# Ballistic limit of a multivalley contact: dropping $T=0$

## Premises

- Electrons occupy parabolic, spin-degenerate valleys $i$ with a common minimum at $E=0$: $E=\tfrac12\hbar^2\,\mathbf k\cdot M_i^{-1}\mathbf k$, with $\mathbf k$ measured from the valley centre. The mass tensors $M_i$ are symmetric, positive definite and independent of temperature.
- The electron density $N$ is uniform up to the contact and independent of temperature.
- The contact is a plane with unit normal $\mathbf n$. Each state moving toward it is transmitted with probability 1.
- The two sides are reservoirs at temperature $T$ whose electrochemical potentials differ by $qV$, with $q$ the elementary charge. The contact resistivity is $V/J$ for $V\to0$, with $J$ the current density.

Write $f(E)=1/(1+e^{(E-\mu)/k_BT})$, with $\mu$ measured from the valley minimum. The symbol $E_F$ stands for the value of $\mu$ at $T=0$.

## Counting modes

With $v_n$ the group velocity along $\mathbf n$,

$$J=2q\sum_i\int_{v_n>0}\frac{d^3k}{(2\pi)^3}\,v_n\,[f(E-qV)-f(E)].$$

At fixed transverse wave vector $\mathbf k_\parallel$, $v_n\,dk_n=dE/\hbar$. Each $\mathbf k_\parallel$ inside the projection of the energy ellipsoid on the contact plane carries one forward-moving state per spin. To first order in $V$,

$$\frac1{\rho_{\min}}=\frac{2q^2}{h}\int\mathcal M(E)\,w(E)\,dE,\qquad w=-\frac{\partial f}{\partial E},\tag{1}$$

where $\mathcal M(E)$ is the sum of the projected areas divided by $(2\pi)^2$. Since $w\ge0$, a transmission below 1 would raise the resistivity, so (1) gives its minimum.

To find the projection of one valley, take $\mathbf n$ as third axis. Split $W=M^{-1}$ into the in-plane block $W_\parallel$, the mixed column $\mathbf b$ and $W_{nn}=\mathbf n\cdot M^{-1}\mathbf n$. Minimising $E$ over $k_n$ leaves $\tfrac12\hbar^2\,\mathbf k_\parallel\cdot S\,\mathbf k_\parallel$, with

$$S=W_\parallel-\frac{\mathbf b\,\mathbf b^{\mathsf T}}{W_{nn}},\qquad \det S=\frac{\det W}{W_{nn}}.$$

The projection is an ellipse of area $2\pi E/(\hbar^2\sqrt{\det S})$. With $X=\max(E,0)$,

$$\mathcal M(E)=\frac{m_\Sigma X}{2\pi\hbar^2},\qquad m_\Sigma(\mathbf n)=\sum_i\sqrt{\det M_i\;\,\mathbf n\cdot M_i^{-1}\mathbf n}.\tag{2}$$

## Where zero temperature enters

The thermal window $w$ is positive, symmetric about $\mu$ and has unit integral over the real axis. Denote averages with weight $w$ by $\langle\cdots\rangle$. Equations (1) and (2) give

$$\frac1{\rho_{\min}}=\frac{2q^2}{h}\,\frac{m_\Sigma}{2\pi\hbar^2}\,\langle X\rangle.\tag{3}$$

The ellipsoid volumes give $CX^{3/2}$ states per unit volume below $E$, spin included. Integrating the density by parts,

$$N=C\,\langle X^{3/2}\rangle,\qquad C=\frac{2^{3/2}}{3\pi^2\hbar^3}\sum_i\sqrt{\det M_i}.\tag{4}$$

At $T=0$ the window becomes $\delta(E-E_F)$, so

$$\frac1{\rho_{\min}(0)}=\frac{2q^2}{h}\,\frac{E_F}{2\pi\hbar^2}\sum_i\sqrt{\det M_i\;\,\mathbf n\cdot M_i^{-1}\mathbf n},\qquad E_F=\left(\frac NC\right)^{2/3}.\tag{5}$$

The assumption has been used twice: in (3), to take the mode count at one energy, and in (4), to fix that energy from the density.

## Dropping the assumption

At fixed $N$, (4) requires $\langle X^{3/2}\rangle=E_F^{3/2}$. Dividing (5) by (3),

$$\frac{\rho_{\min}(T)}{\rho_{\min}(0)}=\frac{E_F}{\langle X\rangle}=\frac{\langle X^{3/2}\rangle^{2/3}}{\langle X\rangle}\equiv1+\Delta.\tag{6}$$

Two consequences follow before any expansion.

- **Sign.** $X^{3/2}$ is strictly convex for $X\ge0$. Jensen's inequality gives $\langle X^{3/2}\rangle>\langle X\rangle^{3/2}$, so $\Delta>0$ for $T>0$.
- **Orientation.** The normal $\mathbf n$ has cancelled. Temperature multiplies the resistivity of every orientation by the same factor.

Put $t=k_BT/E_F$ and $\eta=\mu/k_BT$.

**The mode average.** Integration by parts gives

$$\langle X\rangle=\int_0^\infty f\,dE=k_BT\ln(1+e^{\eta})=\mu+k_BT\ln(1+e^{-\eta}).\tag{7}$$

The mode count is linear in $E$ above the band edge, so the gain above $\mu$ cancels the loss below it. The remainder comes from the part of the window below the band edge and falls as $e^{-\eta}$. A correction in powers of $t$ must therefore come from the shift of $\mu$.

**The chemical potential.** The odd central moments of $w$ vanish. The first two even ones are $\tfrac{\pi^2}{3}(k_BT)^2$ and $\tfrac{7\pi^4}{15}(k_BT)^4$. For $t\ll1$, expand $E^{3/2}$ about $\mu$ and average term by term (the Sommerfeld expansion, an asymptotic series):

$$E_F^{3/2}=\mu^{3/2}\left[1+\frac{\pi^2}{8\eta^2}+\frac{7\pi^4}{640\,\eta^4}+\dots\right].$$

Insert $\mu/E_F=1+a_2t^2+a_4t^4$ and collect orders $t^2$ and $t^4$:

$$\frac32a_2+\frac{\pi^2}{8}=0,\qquad \frac32a_4+\frac38a_2^2-\frac{\pi^2}{16}a_2+\frac{7\pi^4}{640}=0.$$

Hence $a_2=-\pi^2/12$ and $a_4=-\pi^4/80$. The chemical potential falls on heating, and the window samples fewer modes.

**The correction.** Substituting in (7) and (6),

$$\boxed{\;\rho_{\min}(T)=\rho_{\min}(0)\left[1+\frac{\pi^2}{12}\left(\frac{k_BT}{E_F}\right)^2+\dots\right]\;}\tag{8}$$

The next power in the bracket is $(a_2^2-a_4)t^4=\tfrac{7\pi^4}{360}t^4$. The band-edge remainder in (7) adds $-t\,e^{-\eta}$ at leading order. By (5), the first correction scales as $T^2N^{-4/3}$.

**Without expansion.** For any $t>0$, (4), (6) and (7) become

$$\frac32\,t^{3/2}\int_0^\infty\frac{\sqrt x\,dx}{1+e^{x-\eta}}=1,\qquad \Delta=\frac1{t\ln(1+e^\eta)}-1.\tag{9}$$

Solving the first equation numerically for $\eta$ gives the full correction, against which (8) is checked below.

## Size for a model of n-Ge (111)

Assume four equivalent spheroidal valleys with axes along the four $\langle111\rangle$ directions. The assumed longitudinal and transverse masses are $m_l$ = 1.6 $m_e$ and $m_t$ = 0.08 $m_e$, with $m_e$ the free-electron mass. All numbers below belong to this model. Take $N$ = 10²⁰ cm⁻³ and $T$ = 300 K.

A valley whose axis makes an angle $\theta$ with $\mathbf n$ contributes $\sqrt{m_t(m_t\cos^2\theta+m_l\sin^2\theta)}$ to $m_\Sigma$. On (111), one valley has $\cos^2\theta=1$ and three have $\cos^2\theta=1/9$:

$$m_\Sigma(111)=m_t+\sqrt{m_t(m_t+8m_l)}.$$

This gives $m_\Sigma$ = 1.095 $m_e$. From (5), $E_F$ = 144 meV and $\rho_{\min}(0)$ = 3.93 × 10⁻¹⁰ Ω cm².

Then $t$ = 0.180, and (9) gives $\eta$ = 5.40, or $\mu$ = 140 meV.

| Contribution to $\Delta$ | Value (%) |
|---|---|
| First correction, $\pi^2t^2/12$ | 2.67 |
| Next power, $7\pi^4t^4/360$ | 0.20 |
| Band edge, $-t\,e^{-\eta}$ | -0.08 |
| Sum of these terms | 2.78 |
| Full result (9) | 2.83 |

The first correction supplies 94 % of the full shift. The limit at 300 K is $\rho_{\min}$ = 4.04 × 10⁻¹⁰ Ω cm².

The premise of fixed density decides the sign. Holding $\mu=E_F$ instead means $\eta=1/t$ in (7), and the resistivity then changes by −0.070 %, a decrease.

**Comparison with orientation.** On (100), all four valleys have $\cos^2\theta=1/3$. On (110), two have $\cos^2\theta=2/3$ and two have $\cos^2\theta=0$.

| Plane | $m_\Sigma/m_e$ | $\rho_{\min}(0)$ (Ω cm²) | $\rho_{\min}$ at 300 K (Ω cm²) |
|---|---|---|---|
| (100) | 1.183 | 3.64 × 10⁻¹⁰ | 3.74 × 10⁻¹⁰ |
| (110) | 1.149 | 3.75 × 10⁻¹⁰ | 3.85 × 10⁻¹⁰ |
| (111) | 1.095 | 3.93 × 10⁻¹⁰ | 4.04 × 10⁻¹⁰ |

The (111) limit exceeds the (100) limit by 8.0 %, and by (6) this ratio is independent of temperature. At the chosen density and temperature, the thermal shift is less than half of that difference.

The relative shift $\Delta$ of the resistivity, the same for every orientation, is plotted against temperature at $N$ = 10²⁰ cm⁻³, with the 8.0 % excess of (111) over (100) marked for comparison. The first correction $\pi^2t^2/12$ follows the full result (9) closely up to and past this level, and overestimates it at the highest temperatures. Holding $\mu=E_F$ instead of the density gives a shift of the opposite sign, which is exponentially small at low temperature.

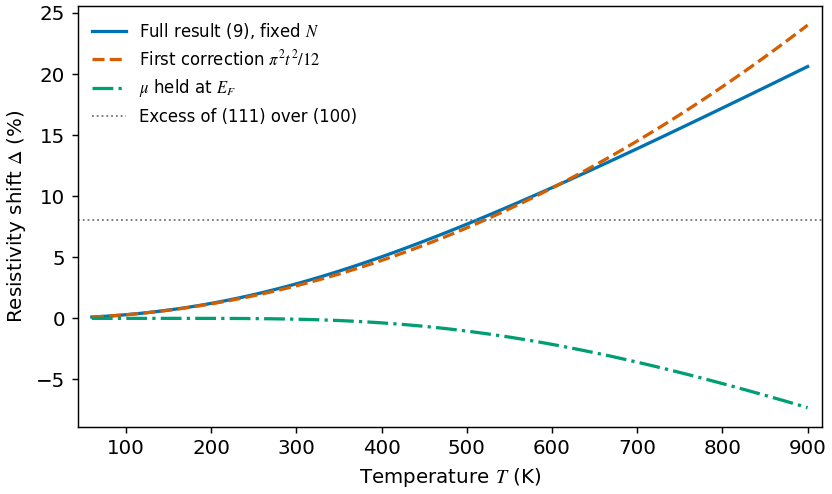

**Dependence on density** at 300 K, for any orientation:

| $N$ (cm⁻³) | $t$ | $\pi^2t^2/12$ (%) | $\Delta$ from (9) (%) |
|---|---|---|---|
| 3 × 10¹⁹ | 0.402 | 13.3 | 12.9 |
| 10²⁰ | 0.180 | 2.67 | 2.83 |
| 3 × 10²⁰ | 0.0866 | 0.616 | 0.627 |

At each of the three densities, the first correction in (8) differs from the full $\Delta$ by less than a tenth of $\Delta$.